# Fractional charge and fractional spin in the RPA

## Statement

Model a hydrogen atom by one fixed spatial orbital with one-electron energy $h$ and Coulomb self-repulsion $U>0$:

$$\hat H=h\hat N+\frac U2\sum_{s,s'}c_s^\dagger c_{s'}^\dagger c_{s'}c_s=h\hat N+U\hat n_\uparrow\hat n_\downarrow .$$

For ensemble occupations $0\le n_s\le1$ of the spins $s=\uparrow,\downarrow$, define

$$N=n_\uparrow+n_\downarrow,\qquad f=\sum_s n_s(1-n_s).$$

The random-phase approximation (RPA) is taken in its direct form: rings with the spin-independent interaction $U$, built from independent-electron Green's functions at temperature $\theta=k_BT=1/\beta$, with $\hbar=1$. The RPA energy is defined as the Hartree–Fock energy plus the ring sum, $E_\theta=E_{\rm HF}+E_c$, without the independent-electron entropy term. Then

$$E_c=-\frac U2f+\frac\theta2\ln\left(1+\frac{Uf}{\theta}\right),\tag{1}$$

and the limit $\theta\to0$ at fixed occupations gives

$$E=hN+\frac U2N(N-1).\tag{2}$$

This energy is constant in spin at fixed $N$ and convex in $N$. Its error against the lowest ensemble energy $E_0$ of $\hat H$ at the same occupations is

$$E-E_0=-\frac U2\,q(1-q),\tag{3}$$

where $q=N$ for $0\le N\le1$ and $q=N-1$ for $1\le N\le2$. The error vanishes for the atom with $n_\uparrow=n_\downarrow=1/2$ and equals $-U/8$ for half an electron.

## Proof

**Response.** Choose levels $\xi_s$, measured from the chemical potential, such that $n_s=1/(e^{\beta\xi_s}+1)$; integer occupations are the limits $\xi_s\to\pm\infty$. For $0<\tau<\beta$, the Green's function $G_s(\tau)=-\langle T_\tau c_s(\tau)c_s^\dagger\rangle$ obeys

$$G_s(\tau)=-(1-n_s)e^{-\xi_s\tau},\qquad G_s(-\tau)=n_se^{\xi_s\tau}.$$

The bubble $\chi_0(\tau)=\sum_sG_s(\tau)G_s(-\tau)=-f$ is independent of $\tau$. At the frequencies $\nu_m=2\pi m\theta$ it is therefore a zero-energy term,

$$\chi_0(i\nu_m)=\int_0^\beta e^{i\nu_m\tau}\chi_0(\tau)\,d\tau=-\beta f\,\delta_{m0}.$$

**Ring sum.** Insertion into

$$E_c=\frac\theta2\sum_m\left\{\ln\left[1-U\chi_0(i\nu_m)\right]+U\chi_0(i\nu_m)\right\}$$

gives (1). Since $\theta\ln(1+Uf/\theta)\to0$, the correlation energy tends to $-Uf/2$.

**Total energy.** Wick's theorem gives the Hartree and exchange terms,

$$E_{\rm HF}=hN+\frac U2N^2-\frac U2\sum_sn_s^2=hN+Un_\uparrow n_\downarrow .$$

Adding $-Uf/2=-(U/2)(N-\sum_sn_s^2)$ cancels the sum of squares and leaves (2).

**Reference energy.** An ensemble with probability $p$ of double occupation has energy $hN+Up$. The probabilities of the four states are $p$, $n_\uparrow-p$, $n_\downarrow-p$ and $1-N+p$. The smallest $p$ that keeps all four non-negative is $\max(0,N-1)$, so

$$E_0=hN+U\max(0,N-1).$$

Subtraction from (2) gives (3).

## Inverse problem

### Data

The following energies are made for the exercise. They stand for a calculation on this model atom whose $h$, $U$ and $\theta$ are unreported. Each is rounded and has an independent standard uncertainty $\sigma$ = 0.01 eV.

| Datum | Quantity | $(n_\uparrow,n_\downarrow)$ | Energy (eV) |
|---|---|---|---|
| $D_1$ | $E_\theta$ | $(1,0)$ | −13.61 |
| $D_2$ | $E_{\rm HF}$ | $(1/2,1/2)$ | −9.35 |
| $D_3$ | $E_\theta$ | $(1/2,1/2)$ | −13.38 |

The task is to find the three parameters and to predict the zero-temperature error for half an electron.

### Inversion

The polarised atom has $f=0$ and the unpolarised atom has $f=1/2$. With $x=U/(2\theta)$,

$$D_1=h,\qquad D_2=h+\frac U4,\qquad D_3=h+\frac\theta2\ln(1+x).$$

Hence

$$h=D_1,\qquad U=4(D_2-D_1),\qquad \frac{\ln(1+x)}{x}=\frac{D_3-D_1}{D_2-D_1}.\tag{4}$$

Because $\ln(1+x)$ is strictly concave and vanishes at $x=0$, the function $\ln(1+x)/x$ falls monotonically from 1 to 0 for $x>0$. A unique solution with positive $U$ and $\theta$ thus exists when $D_1<D_3<D_2$. The data satisfy this condition, with a ratio of 0.0540 and $x$ = 81.8. The temperature follows as $\theta=U/(2x)$.

### Propagation of errors

The first two relations in (4) are linear, so

$$\sigma_h=\sigma,\qquad\sigma_U=4\sqrt2\,\sigma,\qquad\operatorname{cov}(h,U)=-4\sigma^2 .$$

Differentiating $D_3$ gives

$$dD_3=dh+\frac w4\,dU+b\,d\theta,\qquad w=\frac1{1+x},\qquad b=\frac12\left[\ln(1+x)-\frac{x}{1+x}\right].$$

Substituting $dh=dD_1$ and $dU=4(dD_2-dD_1)$ yields, to first order in the errors,

$$d\theta=\frac{dD_3-w\,dD_2-(1-w)\,dD_1}{b},\qquad\sigma_\theta=\frac\sigma b\sqrt{1+w^2+(1-w)^2}.$$

Here $w$ = 0.0121 and $b$ = 1.71, and the model's parameters are:

| Parameter | Value (eV) | Standard uncertainty (eV) |
|---|---|---|
| $h$ | -13.61 | 0.01 |
| $U$ | 17.04 | 0.06 |
| $\theta$ | 0.104 | 0.008 |

For comparison, the hydrogen 1s orbital about a fixed nucleus has $h=-E_h/2$ = -13.61 eV, where $E_h$ is the hartree. Its self-repulsion, with $r$ in Bohr radii, is

$$U=E_h\int_0^\infty4r^2e^{-2r}\left[\frac1r-\left(1+\frac1r\right)e^{-2r}\right]dr=\frac58E_h,$$

or 17.01 eV. The inferred $h$ and $U$ each agree with these values within one standard uncertainty.

### Prediction

The difference $D_3-D_1$ = 0.23 eV is the thermal term of (1). As $\theta\to0$ it vanishes, and the correlation energy of the unpolarised atom cancels the Hartree–Fock excess $U/4$ = 4.26 eV.

For $N=1/2$, equations (2) and (4) give

$$E=\frac h2-\frac U8=D_1-\frac{D_2}2,\qquad E-E_0=-\frac{D_2-D_1}2,$$

with uncertainties $\sqrt5\,\sigma/2$ and $\sigma/\sqrt2$. The predicted energy is (-8.935 ± 0.011) eV, and its error against $E_0$ is (-2.130 ± 0.007) eV. In this model the RPA error at half charge is minus one half of the Hartree–Fock error of the atom with half up and half down spin.

The plot below shows the errors against $E_0$ as the orbital is filled with $n_\uparrow=n_\downarrow=N/2$ at the inferred $U$ = 17.04 eV; the range $1\le N\le2$ is its mirror image about $N=1$. The Hartree–Fock error rises to $U/4$ at $N=1$, whereas the zero-temperature RPA error vanishes there but dips to $-U/8$ at $N=1/2$. At the inferred $\theta$ = 0.104 eV the thermal term lifts the RPA curve only slightly, by at most 0.23 eV.

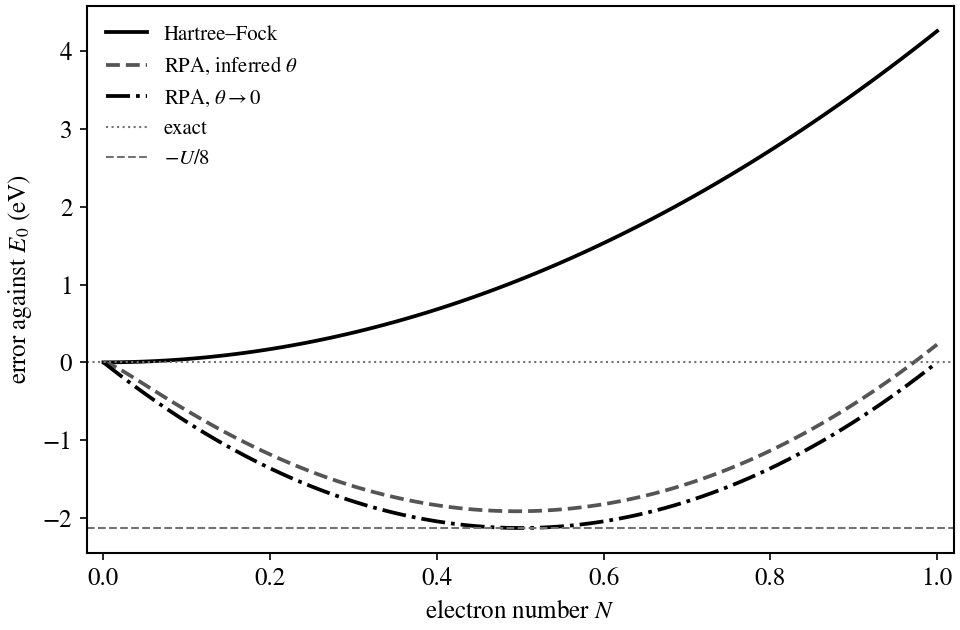

